## Problem

A crystal rod modelled on Nd:YVO4 is end-pumped at 808 nm or at 888 nm and lases at 1064 nm. In either case it absorbs $P_a$ = 20 W. Find the focal length of its thermal lens for

1. a top-hat pump of radius $r_p$ = 0.4 mm,
2. a Gaussian pump with intensity proportional to $e^{-2r^2/w_p^2}$ and $w_p=r_p$.

Then find how far the Gaussian case departs from an ideal lens.

The material constants are assumed values of the model:

| Quantity | Assumed value |
|---|---|
| thermal conductivity $K$ | 5 W m⁻¹ K⁻¹ |
| $dn/dT$ | 4 × 10⁻⁶ K⁻¹ |
| expansion coefficient $\alpha$ | 4 × 10⁻⁶ K⁻¹ |
| refractive index $n$ | 2.2 |
| photoelastic factors $C_r$, $C_\phi$ | 0.02, −0.005 |
| end-face factor $\beta$ | 0.5 |

**Premises.** The state is steady, and the material constants do not vary with temperature. $K$ is isotropic. Pump and cooling are symmetric about the axis $z$. The pump radius is the same along the whole rod, and the rod holds the whole beam. Heat leaves through the barrel, none through the end faces. Each absorbed pump photon yields one laser photon, and the remaining energy becomes heat. The rod acts as a thin lens in air of index 1, and $f>0$ means focusing.

## Solution, as comments on its steps

**"The heat load is $P_h$."** A laser photon carries the fraction $\lambda_p/\lambda_L$ of the pump photon's energy, so

$$P_h=P_a\left(1-\frac{\lambda_p}{\lambda_L}\right).$$

At 808 nm this is 20 W × (1 − 808 nm / 1064 nm) = 4.81 W. At 888 nm it is 3.31 W.

**"Conduction is radial."** The pump is absorbed progressively, so heat may also flow along $z$. This flow drops out of the lens. Let $q$ be the heat released per volume and define $\Theta(r)=\int_0^L T\,dz$, the temperature summed along a ray. Integrate the heat equation $K\nabla^2T=-q$ over $z$. The axial term gives $K\,\partial T/\partial z$ at the two ends, which is zero because no heat crosses them. What remains is

$$\frac{K}{r}\frac{d}{dr}\left(r\frac{d\Theta}{dr}\right)=-\int_0^L q\,dz .$$

Multiply by $2\pi r$ and integrate from the axis outwards:

$$-2\pi K r\,\frac{d\Theta}{dr}=P(r),$$

where $P(r)$ is the heat released within radius $r$ over the full length. Neither the absorption coefficient nor the rod length appears. Two pump wavelengths with different absorption lengths therefore give the same $d\Theta/dr$ if $P(r)$ is the same.

**"Surface cooling does not matter."** The last equation fixes the slope of $\Theta$ from the heat inside $r$. The coolant temperature and the heat-transfer coefficient set the value of $\Theta$ at the barrel, which adds a constant. A constant delays all rays equally and does not focus them. Axial symmetry is needed here: cooling from one side could add a slope across the beam.

**"The coefficient is $\chi$."** Three effects change the optical path relative to the axis. Write $\Delta\Theta=\Theta(r)-\Theta(0)$.

- The index follows temperature: $(dn/dT)\,\Delta\Theta$.
- The end faces bulge. In the model their summed displacement is $\beta\alpha\,\Delta\Theta$. It replaces air by crystal, which adds $(n-1)\beta\alpha\,\Delta\Theta$.
- Thermal stress changes the index. The convention for $C$ is that, near the axis, this change is $2\alpha n^3C\,[T(r)-T(0)]$ in every slice, with the same $C$ for both pump profiles. It adds $2\alpha n^3C\,\Delta\Theta$.

The path difference is thus $\chi\,\Delta\Theta$, with

$$\chi=\frac{dn}{dT}+2\alpha n^3C+\beta\alpha(n-1).$$

**"$C$ is $C_r$ or $C_\phi$."** Take the stress-induced index change to have radial and tangential principal axes, and the laser light to be polarised along $x$. Let the crystal's natural birefringence hold that polarisation fixed. At azimuth $\phi$ the light then samples the $xx$ component of the change, so

$$C=C_r\cos^2\phi+C_\phi\sin^2\phi,\qquad r^2C=C_rx^2+C_\phi y^2 .$$

Since $\Delta\Theta$ is proportional to $r^2$ near the axis, the lens is astigmatic: $C_r$ belongs to the $xz$ plane and $C_\phi$ to the $yz$ plane. The coefficients are

- $\chi_x$ = 8.10 × 10⁻⁶ K⁻¹,
- $\chi_y$ = 5.97 × 10⁻⁶ K⁻¹.

**"Uniform heating makes a parabola."** For the top-hat, $P(r)=P_hr^2/r_p^2$ when $r\le r_p$. Integrating the slope gives

$$\chi\,\Delta\Theta=-\frac{P_h\chi}{4\pi Kr_p^2}\,r^2 .$$

A thin lens has the path difference $-r^2/(2f)$. Comparison in each plane yields

$$f=\frac{2\pi Kr_p^2}{P_h\chi}.$$

For the 808 nm pump in the $xz$ plane:

$f_x$ = 2π × 5 W m⁻¹ K⁻¹ × (0.4 mm)² / (4.81 W × 8.10 × 10⁻⁶ K⁻¹) = 129 mm.

**"A Gaussian pump halves $f$."** Now

$$P(r)=P_h\left(1-e^{-2r^2/w_p^2}\right)\approx\frac{2P_hr^2}{w_p^2}\quad\text{near the axis}.$$

This is twice the top-hat value for $r_p=w_p$, because the heat density on the axis is twice as large. Hence

$$f_0=\frac{\pi Kw_p^2}{P_h\chi}.$$

For the 808 nm pump in the $xz$ plane:

$f_{0x}$ = π × 5 W m⁻¹ K⁻¹ × (0.4 mm)² / (4.81 W × 8.10 × 10⁻⁶ K⁻¹) = 64.5 mm.

| Pump | $P_h$ (W) | top-hat $f_x$, $f_y$ (mm) | Gaussian $f_{0x}$, $f_{0y}$ (mm) |
|---|---|---|---|
| 808 nm | 4.81 | 129, 175 | 64.5, 87.4 |
| 888 nm | 3.31 | 187, 254 | 93.7, 127 |

**"The longer pump wavelength weakens the lens."** At equal absorbed power, the focal length grows by the ratio of the heat loads, 1.45. At equal power $P_L$ delivered to the laser field, $P_L=P_a\lambda_p/\lambda_L$ and so $P_h=P_L(\lambda_L/\lambda_p-1)$. The factor is then 1.60, larger because the longer-wavelength pump also needs less absorbed power for the same $P_L$.

**"The Gaussian lens is aberrated."** Away from the axis, keep the two effects that follow $\Delta\Theta$ at every radius, and omit stress:

$$\chi_T=\frac{dn}{dT}+\beta\alpha(n-1),$$

which equals 6.40 × 10⁻⁶ K⁻¹. A ray at radius $r$ is bent inwards by the angle $\chi_TP(r)/(2\pi Kr)$ and, for small angles, meets the axis at distance $f(r)$, where

$$\frac{f(r)}{f(0)}=\frac{s}{1-e^{-s}},\qquad s=\frac{2r^2}{w_p^2}.$$

At $r=w_p$ the ratio is 2.31. Since $f(r)$ changes with $r$, no single ideal lens cancels the distortion.

The path error follows by integrating the slope. Relative to the parabola that fits the axis, it is

$$\delta(r)=\frac{P_h\chi_T}{4\pi K}\left[s-\int_0^s\frac{1-e^{-t}}{t}\,dt\right].$$

At $r=w_p$, where $s=2$, expanding the exponential turns the integral into $\sum_{k\ge1}(-1)^{k+1}2^k/(k\,k!)$ = 1.32. The error is 334 nm, or 0.314 laser wavelengths, for the 808 nm pump. For the 888 nm pump it is 229 nm, or 0.216 wavelengths. The change of pump reduces the path error in proportion to $P_h$, while the ratio $f(r)/f(0)$ stays the same.

Radius $r$ runs from the axis to $w_p$ = 0.4 mm in the plot of the path difference $\chi_T\,\Delta\Theta$, drawn for the Gaussian pump at 808 nm with $P_a$ = 20 W and stress omitted. The curve follows the ideal lens's parabola near the axis and bends away from it further out. The vertical gap between the two is the path error $\delta(r)$.

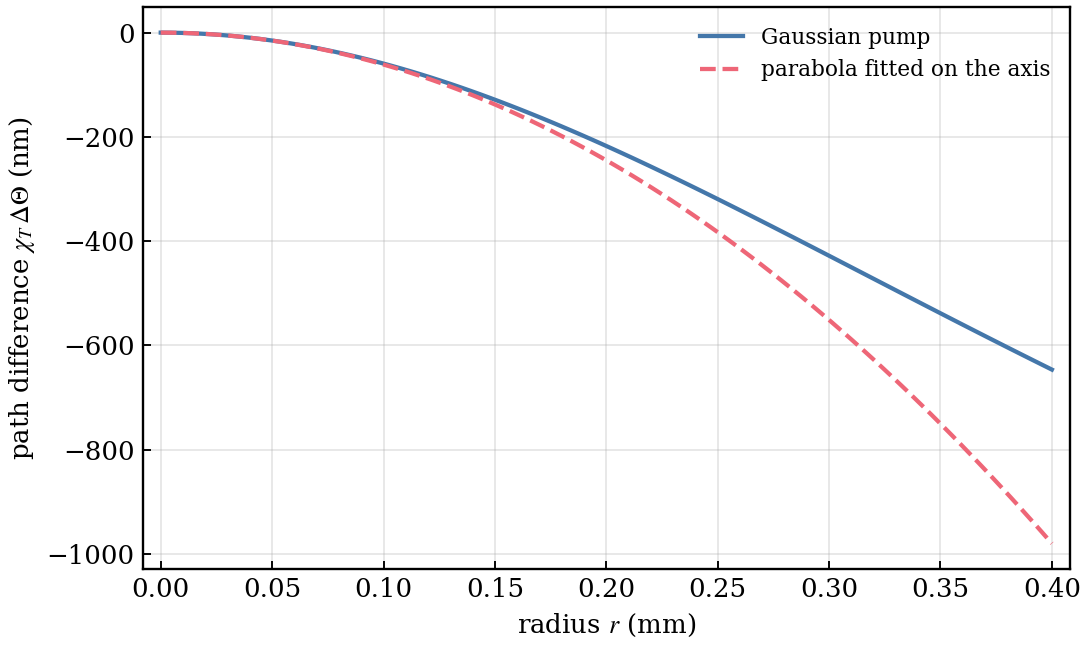

